Pair density: sum rules, repulsion energy and number fluctuations

Conventions
Lengths are in bohr (a₀) and energies in hartree (Eh), so two electrons at distance r₁₂ repel with energy 1/r₁₂. The state Ψ(x₁,…,x_N) has N ≥ 2 electrons, is antisymmetric and is normalised to 1. Each x = (r,σ) holds a position and a spin, and ∫dx means an integral over r and a sum over σ. The density and the pair density are

n(r₁) = N Σ_σ₁ ∫dx₂…dx_N |Ψ|²
P(r₁,r₂) = N(N−1) Σ_σ₁σ₂ ∫dx₃…dx_N |Ψ|²

For N = 2 no integral is left in P. With these prefactors ∫n d³r = N, and P counts ordered pairs: (electron 1, electron 2) and (electron 2, electron 1) are two pairs. A double integral written ∬_A has both positions in the region A.

PROBLEM 1. Sum rules and pair averages

(a) Integrate P over r₂, and then over both positions.
(b) Show that for any function f(r,r′) with a finite average
⟨Σ_{i≠j} f(r_i,r_j)⟩ = ∬ P(r₁,r₂) f(r₁,r₂) d³r₁ d³r₂.

Solution
(a) The integral over r₂ joins the sum over σ₂ already present in P, and together they form ∫dx₂:

∫P(r₁,r₂) d³r₂ = N(N−1) Σ_σ₁ ∫dx₂…dx_N |Ψ|² = (N−1) n(r₁).

The last step takes out the factor N that belongs to n. A second integration gives ∬P = N(N−1), the number of ordered pairs.

(b) Exchanging two electrons changes the sign of Ψ and leaves |Ψ|² unchanged. In the average of f(r_i,r_j) the integration variables can therefore be renamed so that i becomes 1 and j becomes 2. Each of the N(N−1) ordered pairs gives the same value,

∫dx₁…dx_N |Ψ|² f(r₁,r₂).

Their sum is N(N−1) times this integral. Integrating over x₃,…,x_N and summing over σ₁ and σ₂ turns it into ∬P f. The function f need not be symmetric.

Problems 2 and 3 use this one formula with two choices of f.

PROBLEM 2. Repulsion energy

(a) Express V_ee = ⟨Σ_{i<j} 1/r_ij⟩ through P.
(b) Separate the classical repulsion of the density with itself from the rest, and find the charge carried by the rest.
(c) Evaluate V_ee for two electrons of opposite spin in the orbital a(r) = e^(−r)/√π.

Solution
(a) The sum over i<j is half the sum over i≠j, because 1/r_ij is symmetric. With f = 1/r₁₂ in Problem 1(b),

V_ee = ½ ∬ P(r₁,r₂)/r₁₂ d³r₁ d³r₂.

(b) Where n(r₁) > 0, define the hole h by

P(r₁,r₂) = n(r₁) [n(r₂) + h(r₁,r₂)].

Integrate over r₂. The left side gives (N−1) n(r₁) and the right side gives n(r₁)[N + ∫h d³r₂]. Hence

∫h(r₁,r₂) d³r₂ = −1.

The energy becomes

V_ee = ½ ∬ n(r₁)n(r₂)/r₁₂ + ½ ∬ n(r₁)h(r₁,r₂)/r₁₂.

The first term is the classical one. The second is the interaction of each electron with a hole that integrates to minus one electron.

(c) The spatial part of Ψ is a(r₁)a(r₂), so P = 2a²(r₁)a²(r₂). Then V_ee = U, with

U = ∬ a²(r₁)a²(r₂)/r₁₂.

First find the potential v(r) of the density a². By Newton's shell theorem a shell of radius ρ contributes 1/r at points outside it and 1/ρ at points inside it:

v(r) = (1/r) ∫₀^r 4ρ²e^(−2ρ) dρ + ∫_r^∞ 4ρe^(−2ρ) dρ
     = 1/r − e^(−2r)(1 + 1/r).

Now average v over the second electron:

U = ∫₀^∞ 4r²e^(−2r) v(r) dr
  = ∫₀^∞ 4re^(−2r) dr − ∫₀^∞ 4(r² + r)e^(−4r) dr
  = 1 − 1/8 − 1/4 = 5/8.

Two bounds on v will be needed in Problem 7. A shell contributes its charge divided by the larger of r and ρ. Replacing the larger of the two by r gives v(r) ≤ 1/r. Replacing it by ρ gives v(r) ≤ ∫₀^∞ 4ρe^(−2ρ) dρ = 1.

PROBLEM 3. Number fluctuations in a region

Let A be a region of space, B its complement, and N_A = ∫_A n d³r the mean number of electrons in A.
(a) Find the variance of the electron number in A.
(b) Write it through pairs shared between A and B.
(c) Relate it to the hole.

Solution
(a) Let χ(r) be 1 in A and 0 in B. The number of electrons in A is the operator N̂_A = Σ_i χ(r_i), with mean N_A. Its square has diagonal and off-diagonal terms:

N̂_A² = Σ_i χ(r_i)² + Σ_{i≠j} χ(r_i)χ(r_j).

Since χ² = χ, the diagonal part is N̂_A itself. The average of the off-diagonal part follows from Problem 1(b) with f = χ(r₁)χ(r₂). Therefore

⟨N̂_A²⟩ = N_A + ∬_A P,
Var_A = ∬_A P + N_A − N_A².

The term +N_A comes from i = j, which P leaves out.

(b) Integrate the sum rule of Problem 1(a) over r₁ in A. The position r₂ lies in A or in B, so

∬_A P + ∫_A d³r₁ ∫_B d³r₂ P = (N−1) N_A.

Solve for ∬_A P and insert it in Var_A. With N_B = N − N_A,

Var_A = N_A N_B − ∫_A d³r₁ ∫_B d³r₂ P.

The right side is unchanged when A and B are exchanged, because P is symmetric. Hence Var_A = Var_B.

(c) Insert P = n(n + h). The product n(r₁)n(r₂) integrates to N_A² and cancels:

Var_A = N_A + ∫_A d³r₁ n(r₁) ∫_A d³r₂ h(r₁,r₂).

Let H_A be the hole charge inside A, averaged over the electrons in A. Then

H_A = Var_A/N_A − 1 for N_A > 0.

A hole that lies wholly inside A for each electron in A gives H_A = −1 and zero variance.

PROBLEM 4. Checking the formulas by counting

Three electrons of equal spin move on the line −1 ≤ x ≤ 1 in the model state

Ψ = (3√5/8)(x₁−x₂)(x₁−x₃)(x₂−x₃).

The spin part is the same for all three and drops out. Find P and n, test the sum rule, and obtain the variance in the half A: x > 0 in two ways.

Solution
Here N(N−1) = 6. With s = x₁+x₂ and p = x₁x₂, the integral over the third electron is

∫₋₁¹ (t² − st + p)² dt = 2/5 + (2/3)(s² + 2p) + 2p².

Odd powers of t have dropped out. Multiplying by 6(x₁−x₂)² and by the square of the prefactor of Ψ gives

P(x₁,x₂) = (9/16)(x₁−x₂)² [3 + 5(x₁² + x₂² + 4x₁x₂) + 15x₁²x₂²].

It vanishes at x₁ = x₂, as the antisymmetry of Ψ requires for equal spins. Integration over x₂ gives 2n(x₁), with

n(x) = (9/8)(1 − 2x² + 5x⁴).

The integral of n from −1 to 1 is 9/4 − 3/2 + 9/4 = 3, so the prefactor of Ψ and the sum rule agree.

First way, from the pair density. Since n is even, N_A = 3/2. The pair integral over the half is ∬_A P = 1.008, and

Var_A = ∬_A P + 3/2 − 9/4 = 0.2578.

Second way, by counting. Integrating |Ψ|² with all three electrons in A gives the probability p₃ = 0.001953. With two in A and one in B, the electron in B can be chosen in three ways, and p₂ = 0.4980. Reflection x → −x leaves |Ψ|² unchanged, so p₀ = p₃ and p₁ = p₂. The variance about the mean 3/2 is

Var_A = (9/4)(p₀ + p₃) + (1/4)(p₁ + p₂) = 0.2578.

Both ways give the same number. Leaving out the diagonal term N_A would lower the first result by 3/2 and make it negative, which no variance can be.

PROBLEM 5. Two singlet states of two electrons

Let a and b be real, normalised orbitals with overlap S = ∫ab d³r. Both states below have a symmetric spatial part Φ(r₁,r₂) times the normalised singlet spin function:

restricted determinant: Φ = g(r₁)g(r₂), with g real and normalised;
Heitler-London: Φ = [a(r₁)b(r₂) + b(r₁)a(r₂)]/√(2(1+S²)).

Find P, n and ∬_A P for each.

Solution
The spin sum gives 1 and N(N−1) = 2, so P = 2Φ² in both cases. As N−1 = 1, the sum rule says that integrating P over r₂ gives n itself.

Restricted determinant:

P = 2g²(r₁)g²(r₂), n = 2g², P = ½ n(r₁)n(r₂).

Thus ∬_A P = N_A²/2, and Problem 3 gives

Var_A = N_A − N_A²/2.

The hole is h(r₁,r₂) = −½ n(r₂). It does not depend on r₁.

Heitler-London: squaring Φ gives

P = [a²(r₁)b²(r₂) + b²(r₁)a²(r₂) + 2a(r₁)b(r₁)a(r₂)b(r₂)]/(1+S²).

Integrating over r₂ and using the norms and the overlap,

n = [a² + b² + 2S ab]/(1+S²).

Its integral is (2 + 2S²)/(1+S²) = 2, which confirms the normalisation. With a_A = ∫_A a², b_A = ∫_A b² and s_A = ∫_A ab,

∬_A P = 2[a_A b_A + s_A²]/(1+S²).

PROBLEM 6. Stretched H₂ split at the midplane: fluctuations

The protons are fixed at z = −R/2 and z = +R/2. The orbitals a (left) and b (right) are hydrogen 1s functions e^(−r)/√π about their own protons, with exponent 1 at each R. The restricted determinant uses g = (a+b)/√(2(1+S)). Region A is the half-space z < 0. Find the variance of the electron number in A for both states.

Solution
Reflection in the midplane exchanges a and b and leaves both densities unchanged. Each half therefore holds N_A = 1, and Var_A = ∬_A P + 1 − 1 = ∬_A P. For two electrons ∬_A P is twice the probability that both are in A. By symmetry this equals the probability that both are on the same side, whichever side it is.

Restricted determinant: N_A = 1 in the formula of Problem 5 gives

Var_A = 1 − 1/2 = 1/2 at every R.

The separation has dropped out. Each electron is on the left with probability 1/2, independently of the other.

Heitler-London: let q be the part of a² that lies beyond the midplane. Then a_A = 1−q and b_A = q. The product ab is symmetric under the reflection, so s_A = S/2. Hence

Var_A = 2[q(1−q) + S²/4]/(1+S²) = 1/2 − 2(1/2 − q)²/(1+S²).

The second form follows from q(1−q) = 1/4 − (1/2 − q)². It shows that the Heitler-London variance does not exceed 1/2.

For q, take a sphere of radius r > R/2 about the left proton. The fraction of its surface beyond the midplane is ½(1 − R/(2r)). Weighting with the radial density 4r²e^(−2r),

q = ∫_{R/2}^∞ 2r(r − R/2)e^(−2r) dr = ¼(2+R)e^(−R).

For S, use ξ = (r_a+r_b)/R and η = (r_a−r_b)/R, where r_a and r_b are the distances from the protons. The volume element is (R³/8)(ξ²−η²) dξ dη dφ, and ab = e^(−Rξ)/π. The angle φ gives 2π, so

S = (R³/4) ∫₁^∞ dξ ∫₋₁¹ dη (ξ²−η²)e^(−Rξ) = e^(−R)(1 + R + R²/3).

These formulas give the following values:

R (a₀) | q | S | Var_A, Heitler-London | Var_A, restricted
2 | 0.135 | 0.586 | 0.302 | 0.500
4 | 0.0275 | 0.189 | 0.0689 | 0.500
6 | 0.00496 | 0.0471 | 0.0110 | 0.500
10 | 1.36 × 10⁻⁴ | 0.00201 | 2.74 × 10⁻⁴ | 0.500

At R = 0 the orbitals coincide, q = 1/2 and S = 1, and both states have variance 1/2. As R → ∞, q and S vanish and so does the Heitler-London variance. Since S²/q also vanishes, the leading behaviour is

Var_A → 2q = ½(2+R)e^(−R).

The limits are therefore 1/2 for the restricted determinant and 0 for Heitler-London. By Problem 3(c), with N_A = 1, the mean hole charge in the electron's own half is H_A = Var_A − 1. It is −1/2 for the determinant and tends to −1 for Heitler-London. The determinant leaves half of the hole on the far side at any separation.

How does the electron number in one half fluctuate as the molecule is stretched? The plot shows Var_A of both states against R, with the orbital exponent held at 1 and the dividing plane midway between the protons. The two curves start together at R = 0, but the determinant stays at 1/2 while Heitler-London falls steadily, to 0.0689 at R = 4 a₀.

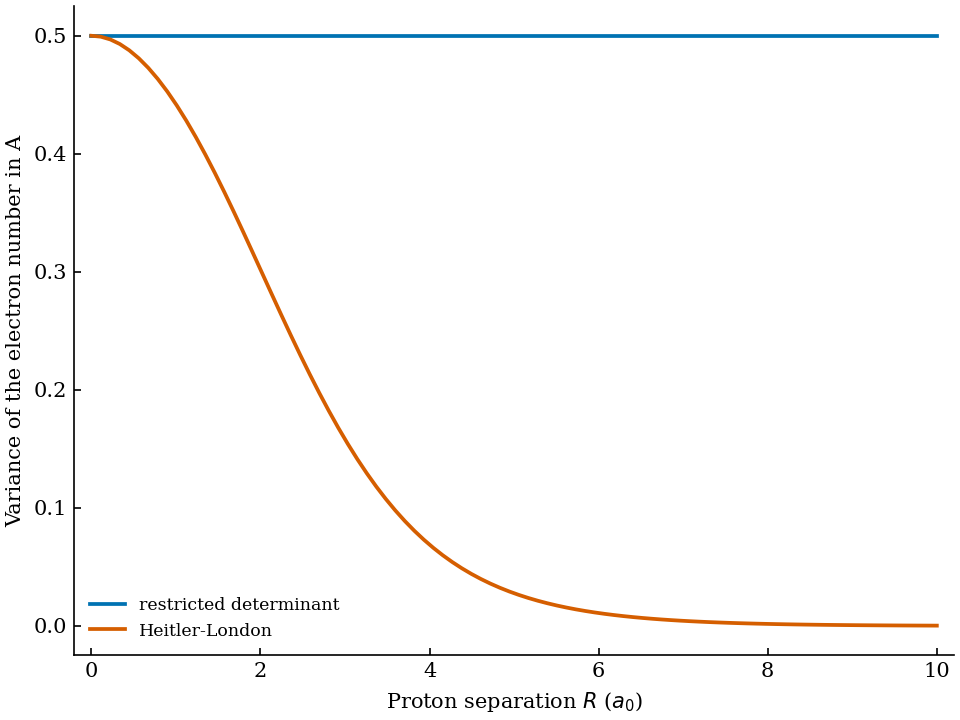

PROBLEM 7. Stretched H₂: what the fluctuations cost in repulsion

Find V_ee of both states of Problem 6 as R → ∞.

Solution
Write (f|k) = ∬ f(r₁)k(r₂)/r₁₂, and let U = (a²|a²) = 5/8, J = (a²|b²) and K = (ab|ab). The orbitals are positive, so all these integrals are positive.

Bounds. By Problem 2(c) the potential of a² is at most 1/r_a. Therefore J ≤ ∫b²/r_a d³r. The right side is the potential of b² at the left proton, a distance R from its centre, so J ≤ 1/R.
From (a−b)² ≥ 0 follows ab ≤ (a²+b²)/2. The potentials of a² and b² are at most 1, so the potential of ab is at most 1 as well. Hence K ≤ S. In the same way (ab|a²) ≤ S and (ab|b²) ≤ S.

Heitler-London: insert P of Problem 5 in V_ee = ½∬P/r₁₂:

V_ee = (J+K)/(1+S²) ≤ 1/R + S → 0.

Restricted determinant: P = 2g²(r₁)g²(r₂) gives V_ee = (g²|g²), with g² = (a² + b² + 2ab)/(2(1+S)). Expanding, and using (b²|b²) = U,

V_ee = [U + J + 2((ab|a²) + (ab|b²) + K)]/(2(1+S)²).

All terms in the bracket except U vanish as R → ∞, and S → 0 in the denominator. So

V_ee → U/2 = 0.3125 Eh = 8.50 eV.

At R = 10 a₀ the bounds already separate the two states. Heitler-London has V_ee ≤ 1/R + S = 0.102 Eh. The determinant has V_ee ≥ U/(2(1+S)²) = 0.311 Eh, which follows from dropping the other positive terms.

The limit U/2 ties the two uses of P together. In the determinant both electrons are on the same side with probability Var_A = 1/2, and when they share an atom they repel with energy U. The product is the repulsion that remains at infinite separation. In the Heitler-London state that probability tends to 0, and the repulsion energy tends to 0 with it.